# Remark on the choice of the 8 nm film

The manuscript concludes that the 8 nm ferroelectric film makes the best gate stack, because its gain is highest. The evidence is a static, single-domain model of a transistor under a film with parameters close to those of hafnium oxide. The gain $dv/dV_g$ says how far the inner potential $v$, which drives the transistor, moves per volt on the gate. I ask the authors to start from the black dots, where the gate charge $Q$ reaches roughly what the SiO₂ interlayer withstands.

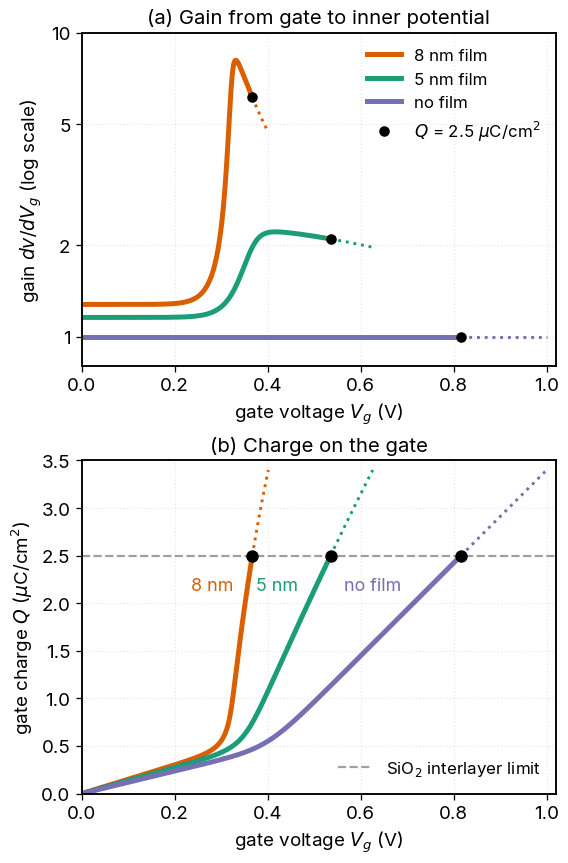

## Three criteria, three winners

In panel (b) the dots lie at one height. In this model $Q$ alone fixes $v$, so at the dots all three inner transistors are in the same state, with the same channel charge. Under this limit, then, the film buys no extra maximum channel charge. It buys a lower gate voltage.

**Lowest gate voltage: 8 nm.** Drop from the dots to the voltage axis: the orange one lands at less than half the voltage of the purple one.

**Widest range of useful gain: 5 nm.** Suppose a design needs a gain of at least 2. Follow that gridline in panel (a) and count only the solid curves. The orange curve stays above it for about 0.07 V before reaching its dot. The green curve, with a far lower peak, stays above it for more than twice that span.

**Tolerance to overshoot: no film.** The dotted lines in panel (b) all run from the limit to $Q = 3.4\ \mu\mathrm{C/cm^2}$. With 8 nm, an excess of about 0.03 V on the gate covers that distance; without a film it takes about five times as much. The steepness that saves voltage also makes the interlayer easier to overload.

The figure therefore supports "8 nm needs the least gate voltage", but not "8 nm is best".

## What would support the conclusion

1. **A stated criterion.** Give the supply voltage, its tolerance and the gain required. These decide which of the three comparisons counts.
2. **Curves for neighbouring thicknesses.** In this model $V_g(v)$ begins to fold back at 9.1 nm, and beyond that the device can show hysteresis. The 8 nm film is only about 1 nm away. Please repeat both panels over the thickness spread expected in fabrication, for the 5 nm film as well.
3. **A calculation with domains, or measurements on such stacks.** The tall orange peak relies on a single-domain state close to the fold, which domains would spoil. Leakage and switching time are also left out, so the figure cannot show whether the gain is available at the intended clock rate.

If the voltage advantage of the 8 nm film survives points 2 and 3, and $Q$ stays below the interlayer limit even at the top of the supply's tolerance, I would accept the choice for low-voltage operation. Otherwise the claim should be limited to the static, single-domain case.

Timing: the calculation behind this needed 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
